# Thermal stress in a laminate of tin grains with crossed c axes

A crystal that expands by different amounts along its c axis and its a axes changes shape when its temperature changes. Take two such grains, bonded on a plane that contains both c axes, with these axes at right angles to each other. If free, the grains would stretch differently in that plane, but the bond forces a common in-plane strain at the interface. Elastic strain makes up the difference, so the grains are stressed even when no chip, substrate or external load acts on them.

We derive this stress for a stack of flat grains. Equilibrium removes the stress components on the layer planes, the bond makes the in-plane strains equal in all layers, and the balance of forces then fixes the stresses that remain.

## Premises and conventions

The coordinates $x$ and $y$ lie in the plane of the layers. The coordinate $z$ runs along their normal, with $z=0$ at the mid-plane of the stack. Tensile stress and extension are positive. The temperature change is $\Delta T=T-T_0$, which is negative on cooling.

**P1. Geometry.** The stack has total thickness $h$ and consists of layers of equal thickness $t$. Each layer is one grain. Half of the layers are of type A and half of type B, in any order.

**P2. Material.** Every tin grain is represented by the same model crystal of tetragonal symmetry, point group $4/mmm$. Crystal axes 1 and 2 are the two equivalent a axes, $[100]$ and $[010]$, and axis 3 is the c axis, $[001]$. The crystal is linearly elastic, its strains are small, and its elastic energy is positive for every nonzero stress. Its compliances and expansion coefficients do not depend on temperature. It has no plastic strain and no creep strain.

**P3. Orientation.** The c axis and one a axis lie in the layer plane. Type B is type A turned by 90° about $z$:

| Layer | Axis 1 (a) | Axis 2 (a) | Axis 3 (c) |
|---|---|---|---|
| A | $+y$ | $+z$ | $+x$ |
| B | $-x$ | $+z$ | $+y$ |

**P4. Bond.** Displacement and traction are continuous across every interface. The layers neither slide nor separate.

**P5. Temperature.** The stack is free of stress at $T_0$, and its temperature $T$ is uniform.

**P6. Lateral uniformity.** The stack is unbounded in $x$ and $y$, and stress and strain are functions of $z$ alone. The top and bottom faces are free of traction, and there are no body forces.

**P7. No net force.** Each in-plane stress component, integrated through the thickness, gives zero.

**P8. No bending.** Every plane $z=\text{constant}$ stays flat, so the second derivatives of the normal displacement $u_z$ with respect to $x$ and $y$ vanish.

## Step 1. The law of a single grain

We write Hooke's law with compliances $S_{ij}$ in Voigt notation. The normal stresses and strains along the crystal axes are $\sigma_1,\sigma_2,\sigma_3$ and $\varepsilon_1,\varepsilon_2,\varepsilon_3$. Shear is expressed by the engineering strain $\gamma_{ij}=2\varepsilon_{ij}$. The symmetry in P2 leaves six independent compliances and two expansion coefficients, $\alpha_a$ and $\alpha_c$. The total strain is the elastic strain plus the thermal strain:

$$
\begin{aligned}
\varepsilon_1&=S_{11}\sigma_1+S_{12}\sigma_2+S_{13}\sigma_3+\alpha_a\Delta T,\\
\varepsilon_2&=S_{12}\sigma_1+S_{11}\sigma_2+S_{13}\sigma_3+\alpha_a\Delta T,\\
\varepsilon_3&=S_{13}\sigma_1+S_{13}\sigma_2+S_{33}\sigma_3+\alpha_c\Delta T,
\end{aligned}\tag{1}
$$

$$
\gamma_{23}=S_{44}\sigma_{23},\qquad \gamma_{13}=S_{44}\sigma_{13},\qquad \gamma_{12}=S_{66}\sigma_{12}.\tag{2}
$$

In a grain without stress, Eq. (1) gives $\varepsilon_3-\varepsilon_1=\Delta\alpha\,\Delta T$, where

$$
\Delta\alpha=\alpha_c-\alpha_a .
$$

We call $\Delta\alpha\,\Delta T$ the thermal mismatch strain.

Two combinations of compliances will appear as divisors, so we fix their signs now. When $\sigma_1$ and $\sigma_3$ act and all other components are zero, the elastic energy per unit volume is

$$
w=\tfrac12\left(S_{11}\sigma_1^2+2S_{13}\sigma_1\sigma_3+S_{33}\sigma_3^2\right).\tag{3}
$$

By P2 this is positive for every nonzero pair of stresses. Choosing first $\sigma_1=-\sigma_3$ and then $\sigma_1=\sigma_3$ shows that

$$
D\equiv S_{11}+S_{33}-2S_{13}>0,\qquad D_+\equiv S_{11}+S_{33}+2S_{13}>0.\tag{4}
$$

A positive definite quadratic form also has a positive determinant, so $S_{11}S_{33}-S_{13}^2>0$. The same premise applied to a single shear stress gives $S_{44}>0$.

## Step 2. Each layer is in plane stress

Without body forces, mechanical equilibrium requires

$$
\frac{\partial\sigma_{ix}}{\partial x}+\frac{\partial\sigma_{iy}}{\partial y}+\frac{\partial\sigma_{iz}}{\partial z}=0,\qquad i=x,y,z.
$$

The first two terms vanish by P6. The three components $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ are therefore constant within each layer. They are the components of the traction on a layer plane, so by P4 they keep their values across each interface. On the free faces they are zero. Hence, throughout the stack,

$$
\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0.\tag{5}
$$

Plane stress is thus a consequence of the premises, and it holds for any layer thickness. The components still to be found are $\sigma_{xx}$, $\sigma_{yy}$ and $\sigma_{xy}$.

## Step 3. All layers share the same in-plane strain

The small strain is defined from the displacement $\mathbf u$ by $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$. Let $i$ and $j$ each stand for $x$ or $y$. Differentiating the definition gives

$$
\partial_i\varepsilon_{jz}+\partial_j\varepsilon_{iz}
=\tfrac12\,\partial_z\left(\partial_i u_j+\partial_j u_i\right)+\partial_i\partial_j u_z ,
$$

which rearranges to

$$
\partial_z\varepsilon_{ij}=\partial_i\varepsilon_{jz}+\partial_j\varepsilon_{iz}-\partial_i\partial_j u_z .\tag{6}
$$

The first two terms on the right are in-plane derivatives of strains and vanish by P6. The last term is the curvature of a layer plane and vanishes by P8. The in-plane strains therefore do not vary through the thickness of a layer.

At an interface, P4 makes $u_x$ and $u_y$ equal on the two sides for all $x$ and $y$. Their derivatives along the interface are then equal too, and the in-plane strains are built from these derivatives. One set of three constants thus describes the whole stack:

$$
\varepsilon_{xx}=e_x,\qquad \varepsilon_{yy}=e_y,\qquad \gamma_{xy}=g .\tag{7}
$$

## Step 4. The two layer types in common axes

In both layer types crystal axis 2 lies along $z$, so Eq. (5) sets $\sigma_2=0$. In type A the direction $x$ is the c axis and $y$ is an a axis. Equations (1), (2) and (7) give

$$
\begin{aligned}
e_x&=S_{33}\sigma^A_{xx}+S_{13}\sigma^A_{yy}+\alpha_c\Delta T,\\
e_y&=S_{13}\sigma^A_{xx}+S_{11}\sigma^A_{yy}+\alpha_a\Delta T,\\
g&=S_{44}\sigma^A_{xy}.
\end{aligned}\tag{8}
$$

In type B the roles of $x$ and $y$ are exchanged:

$$
\begin{aligned}
e_x&=S_{11}\sigma^B_{xx}+S_{13}\sigma^B_{yy}+\alpha_a\Delta T,\\
e_y&=S_{13}\sigma^B_{xx}+S_{33}\sigma^B_{yy}+\alpha_c\Delta T,\\
g&=S_{44}\sigma^B_{xy}.
\end{aligned}\tag{9}
$$

Axis 1 of type B points along $-x$. This reverses the sign of both the shear stress and the shear strain, so the last line keeps its form.

Since $S_{11}S_{33}-S_{13}^2$ and $S_{44}$ are positive, each set of equations has a unique solution for the stresses in terms of $e_x$, $e_y$ and $g$. Those strains are the same everywhere. The stress is therefore uniform within a layer, all A layers carry one stress, and all B layers carry another.

## Step 5. Balance of forces

By P1 each layer type fills a total thickness $h/2$. For each in-plane component, P7 reads

$$
\int_{-h/2}^{h/2}\sigma_{ij}\,dz=\frac h2\left(\sigma^A_{ij}+\sigma^B_{ij}\right)=0,
\qquad\text{so}\qquad \sigma^B_{ij}=-\sigma^A_{ij}.\tag{10}
$$

The shear can be settled at once. The last lines of Eqs. (8) and (9) make the two shear stresses equal, while Eq. (10) makes them opposite. Both are therefore zero, and so is $g$.

Two unknown stresses remain. We name them $p$ and $q$:

$$
\sigma^A_{xx}=p,\qquad \sigma^A_{yy}=q,\qquad \sigma^B_{xx}=-p,\qquad \sigma^B_{yy}=-q .\tag{11}
$$

## Step 6. Solving for the stress

Insert Eq. (11) into Eqs. (8) and (9), and equate the two expressions for $e_x$ and the two for $e_y$:

$$
\begin{aligned}
S_{33}p+S_{13}q+\alpha_c\Delta T&=-S_{11}p-S_{13}q+\alpha_a\Delta T,\\
S_{13}p+S_{11}q+\alpha_a\Delta T&=-S_{13}p-S_{33}q+\alpha_c\Delta T.
\end{aligned}
$$

Collecting the stresses on the left gives

$$
\begin{aligned}
(S_{11}+S_{33})\,p+2S_{13}\,q&=-\Delta\alpha\,\Delta T,\\
2S_{13}\,p+(S_{11}+S_{33})\,q&=+\Delta\alpha\,\Delta T.
\end{aligned}\tag{12}
$$

The sum and the difference of these two equations are

$$
D_+\,(p+q)=0,\qquad D\,(p-q)=-2\,\Delta\alpha\,\Delta T .
$$

By Eq. (4), neither $D_+$ nor $D$ is zero. The first equation gives $q=-p$, and the second then gives $p=-\Delta\alpha\,\Delta T/D$.

Now return to the crystal axes. In type A the stress along c is $p$, and the stress along the in-plane a axis is $q=-p$. In type B the stress along c is $\sigma^B_{yy}=-q=p$, and the stress along the in-plane a axis is $\sigma^B_{xx}=-p$. Seen in its own axes, every grain is in the same state:

$$
\boxed{\;\sigma_c=-\frac{(\alpha_c-\alpha_a)\,\Delta T}{S_{11}+S_{33}-2S_{13}},\qquad \sigma_a=-\sigma_c\;}\tag{13}
$$

Here $\sigma_c$ is the normal stress along c and $\sigma_a$ is the normal stress along the in-plane a axis.

The denominator has a direct meaning. By Eq. (1), a stress $\sigma_c$ along c together with $-\sigma_c$ along a produces the elastic strains

$$
\varepsilon_c^{\mathrm{el}}=(S_{33}-S_{13})\,\sigma_c,\qquad
\varepsilon_a^{\mathrm{el}}=-(S_{11}-S_{13})\,\sigma_c .\tag{14}
$$

Their difference is $D\sigma_c$. Equation (13) states that this elastic difference cancels the thermal mismatch: $D\sigma_c+\Delta\alpha\,\Delta T=0$.

Three consequences follow.

- **Sign.** If $\alpha_c>\alpha_a$, cooling gives $\sigma_c>0$. Each grain would shrink more along c than its neighbours allow, so it is in tension along c and in compression along the in-plane a axis. Heating reverses both signs.
- **Size.** Neither $t$ nor $h$ appears in Eq. (13). Within the premises, making the lamellae thinner leaves the stress unchanged.
- **Interfaces.** The stresses $\sigma_{xx}$ and $\sigma_{yy}$ each jump by $2|\sigma_c|$ in magnitude between an A layer and a B layer. By Eq. (5) the interface itself carries no traction.

## Step 7. The strain of the stack

With $p=\sigma_c$ and $q=-\sigma_c$, the first two lines of Eq. (8) become

$$
e_x=\alpha_c\Delta T+(S_{33}-S_{13})\,\sigma_c,\qquad
e_y=\alpha_a\Delta T-(S_{11}-S_{13})\,\sigma_c .
$$

Their difference is $\Delta\alpha\,\Delta T+D\sigma_c$, which is zero. Since $g=0$ as well, the stack has the same strain in every in-plane direction. Substituting Eq. (13) gives $e_x=e_y=\alpha_\parallel\Delta T$, with

$$
\alpha_\parallel=\alpha_c-\frac{(S_{33}-S_{13})\,\Delta\alpha}{D}
=\frac{(S_{11}-S_{13})\,\alpha_c+(S_{33}-S_{13})\,\alpha_a}{D}.\tag{15}
$$

The two weights in the last numerator add up to $D$. When both are positive, $\alpha_\parallel$ is a weighted mean of $\alpha_c$ and $\alpha_a$, and it lies closer to the coefficient of the axis with the smaller compliance.

The strain through the thickness comes from the second line of Eq. (1), with $\sigma_1=-\sigma_c$, $\sigma_2=0$ and $\sigma_3=\sigma_c$. It is the same in both layer types:

$$
\varepsilon_{zz}=\alpha_a\Delta T+(S_{13}-S_{12})\,\sigma_c=\alpha_\perp\Delta T,\qquad
\alpha_\perp=\alpha_a-\frac{(S_{13}-S_{12})\,\Delta\alpha}{D}.\tag{16}
$$

The remaining shear strains vanish by Eqs. (2) and (5). Up to a rigid motion, the displacement of the whole stack is therefore

$$
\mathbf u=\left(\alpha_\parallel x,\ \alpha_\parallel y,\ \alpha_\perp z\right)\Delta T .
$$

This field is continuous and keeps every layer plane flat. The stresses that go with it satisfy equilibrium, the free-face condition and the force balance. Steps 2 to 6 showed that the premises allow at most one stress state, and this displacement shows that the state exists.

## Step 8. The stored energy

Putting $\sigma_3=\sigma_c$ and $\sigma_1=-\sigma_c$ into Eq. (3) gives the elastic energy per unit volume, which is the same in every layer:

$$
w=\tfrac12 D\sigma_c^2=\frac{(\Delta\alpha\,\Delta T)^2}{2D}.\tag{17}
$$

The stress is linear in the temperature change and the energy is quadratic in it. Both return to zero when the stack returns to $T_0$.

## Step 9. What it takes to keep the stack flat

P8 is a condition on the displacement. To see whether it calls for an external load, we compute the bending moments per unit length,

$$
M_x=\int_{-h/2}^{h/2}\sigma_{xx}\,z\,dz,\qquad M_y=\int_{-h/2}^{h/2}\sigma_{yy}\,z\,dz .
$$

The twisting moment is zero because $\sigma_{xy}=0$. Let layer $k$ have its centre at $z_k$, and set $s_k=+1$ for type A and $s_k=-1$ for type B. In that layer $\sigma_{xx}=s_k\sigma_c$ and $\sigma_{yy}=-s_k\sigma_c$, and the integral of $z$ across it is $t z_k$. Hence

$$
M_x=-M_y=\sigma_c\,t\sum_k s_k z_k .\tag{18}
$$

In a stack that is mirror-symmetric about its mid-plane, such as ABBA, each layer at $z_k$ has a partner of the same type at $-z_k$. The sum vanishes, and the stack is in equilibrium in the flat state with no applied moment.

In an alternating stack of $n$ pairs, with A above B in each pair, the centres within a pair are a distance $t$ apart. Each pair adds $t$ to the sum. With $h=2nt$,

$$
M_x=-M_y=n\,\sigma_c t^2=\frac{\sigma_c h^2}{4n}.\tag{19}
$$

Such a stack satisfies P8 when its surroundings supply these moments. At fixed total thickness they fall as $1/n$. A single AB pair is the case $n=1$: for $\sigma_c\neq0$ it cannot stay flat without applied moments, so Eq. (13) describes a pair that is held flat.

## Step 10. The role of the in-plane a axis

P3 places a $\langle100\rangle$ direction in the layer plane, and this is how $S_{11}$ enters Eq. (13). Suppose instead that every grain is turned about its own c axis by the same angle $\varphi$. The in-plane direction normal to c is then $\mathbf b=(\cos\varphi,\sin\varphi,0)$ in crystal axes.

A normal stress $\sigma_b$ along $\mathbf b$ has the crystal components

$$
\sigma_1=\sigma_b\cos^2\varphi,\qquad \sigma_2=\sigma_b\sin^2\varphi,\qquad \sigma_{12}=\sigma_b\sin\varphi\cos\varphi .
$$

The strain along $\mathbf b$ is $\varepsilon_1\cos^2\varphi+\varepsilon_2\sin^2\varphi+\gamma_{12}\sin\varphi\cos\varphi$. By Eqs. (1) and (2) its elastic part is $S_\varphi\sigma_b$, where

$$
S_\varphi=S_{11}\left(\cos^4\varphi+\sin^4\varphi\right)+\left(2S_{12}+S_{66}\right)\sin^2\varphi\cos^2\varphi .\tag{20}
$$

The other coefficients in Eqs. (8) and (9) are unchanged. The coupling between $\mathbf b$ and c is $S_{13}(\cos^2\varphi+\sin^2\varphi)=S_{13}$. In the same way the expansion coefficient along $\mathbf b$ stays $\alpha_a$ and the in-plane shear compliance stays $S_{44}$.

The turned grain can also shear between $\mathbf b$ and $z$. That shear is uniform in each layer and corresponds to an in-plane displacement that is continuous and piecewise linear in $z$, which P4 and P8 permit. Steps 2 to 6 therefore hold with $S_\varphi$ in place of $S_{11}$:

$$
\sigma_c(\varphi)=-\frac{\Delta\alpha\,\Delta T}{S_\varphi+S_{33}-2S_{13}},\qquad \sigma_b=-\sigma_c(\varphi).\tag{21}
$$

At $\varphi=0$ this is Eq. (13). At $\varphi=45^\circ$ a $\langle110\rangle$ direction lies in the plane, and $S_\varphi=\tfrac12(S_{11}+S_{12})+\tfrac14S_{66}$.

## Step 11. Shear stress and the elastic range

Return to the orientation of P3. The principal stresses in each grain are $\sigma_c$, $-\sigma_c$ and $0$. Their sum is zero, so the state is a pure shear with no hydrostatic part.

Consider a slip plane with unit normal $\mathbf n$ and a unit slip direction $\mathbf m$ in that plane. Denote their components along c and along the in-plane a axis by the subscripts $c$ and $a$. The resolved shear stress is

$$
\tau=\mathbf m\cdot\boldsymbol\sigma\,\mathbf n=\sigma_c\left(m_c n_c-m_a n_a\right).\tag{22}
$$

The largest shear stress on any plane is half the difference between the extreme principal stresses, which is $|\sigma_c|$. It acts on the planes that contain $z$ and make 45° with the c axis. There $n_c=n_a=m_c=-m_a=1/\sqrt2$, and the bracket in Eq. (22) equals one.

The von Mises equivalent stress follows from the same principal stresses:

$$
\sigma_{\mathrm{eq}}=\sqrt{\tfrac12\left[(2\sigma_c)^2+\sigma_c^2+\sigma_c^2\right]}=\sqrt3\,|\sigma_c| .\tag{23}
$$

To turn the elastic premise into a temperature range, we add one premise: the model crystal stays elastic while $\sigma_{\mathrm{eq}}$ is below a yield stress $\sigma_Y$ that does not depend on temperature. Equations (13) and (23) then give the condition

$$
|\Delta T|<\Delta T_Y=\frac{\sigma_Y\,D}{\sqrt3\,|\Delta\alpha|}.\tag{24}
$$

## Numerical illustration: cooling of tin bicrystal lamellae

Take lamellae of the two orientations in P3, stacked in the order ABBA so that no moment is needed to keep them flat. The stack is free of stress at 125 °C and is cooled to −40 °C, so $\Delta T$ is −165 K.

The constants below are assumed, round parameters of the model crystal. All results that follow belong to this model and are not measured properties of tin.

| Parameter | Assumed value |
|---|---|
| $\alpha_a$ | 1.5 × 10⁻⁵ K⁻¹ |
| $\alpha_c$ | 3.0 × 10⁻⁵ K⁻¹ |
| $S_{11}$ | 0.040 GPa⁻¹ |
| $S_{12}$ | −0.030 GPa⁻¹ |
| $S_{13}$ | −0.004 GPa⁻¹ |
| $S_{33}$ | 0.015 GPa⁻¹ |
| $S_{44}$ | 0.045 GPa⁻¹ |
| $S_{66}$ | 0.040 GPa⁻¹ |

All eigenvalues of this compliance matrix are positive, as P2 requires.

**Stress.** The thermal mismatch $\Delta\alpha\,\Delta T$ is −0.2475 %, and the compliance $D$ is 0.0630 GPa⁻¹. Equation (13) gives a tension $\sigma_c$ of **39.3 MPa** along the c axis of every lamella, with a compression of the same size along its in-plane a axis. By Eq. (17) the stored energy is 48.6 kJ/m³.

**Strain.** The table adds the thermal strains to the elastic strains of Eq. (14).

| Direction in a lamella | Thermal strain (%) | Elastic strain (%) | Total strain (%) |
|---|---|---|---|
| c axis | -0.4950 | 0.0746 | -0.4204 |
| In-plane a axis | -0.2475 | -0.1729 | -0.4204 |

The totals agree, as the bond requires: the c axis of one lamella lies along the a axis of its neighbour of the other type. The a axis is the more compliant one in this model and takes the larger share of the elastic strain. Equations (15) and (16) give the stack an in-plane expansion coefficient of 2.55 × 10⁻⁵ K⁻¹ and a through-thickness coefficient of 8.81 × 10⁻⁶ K⁻¹.

**Orientation.** If the same lamellae are turned about their c axes to put $\langle110\rangle$ in the plane, $S_\varphi$ is 0.0150 GPa⁻¹. This is smaller than $S_{11}$, and Eq. (21) gives the larger stress of 65.1 MPa for the same cooling.

A single peak, reached when $\langle110\rangle$ lies in the plane, marks the stress along c as the grains are turned from one a axis to the other. The plot shows $\sigma_c(\varphi)$ from Eq. (21) for the assumed constants and $\Delta T$ of −165 K, with the lamellae taken to stay elastic. The thermal mismatch is the same at every angle, so the symmetric fall from 65.1 MPa at the peak to 39.3 MPa at either end comes from the compliance $S_\varphi$ alone.

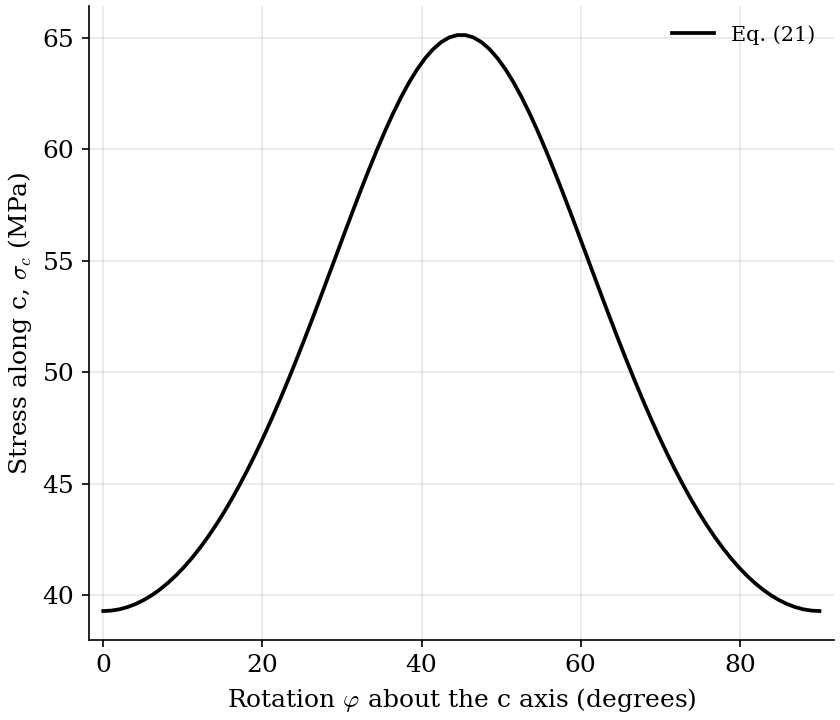

**Elastic range.** For the orientation of P3, the largest shear stress at the end of the cooling is 39.3 MPa and the equivalent stress is 68.0 MPa. The model lamellae stay elastic down to −40 °C if their yield stress exceeds this equivalent stress. With an assumed yield stress of 30 MPa, Eq. (24) gives a smaller range than the full cooling: $\Delta T_Y$ is 72.7 K. Equation (13) then holds from 125 °C down to 52.3 °C, where the stress along c has reached 17.3 MPa and the lamellae begin to yield.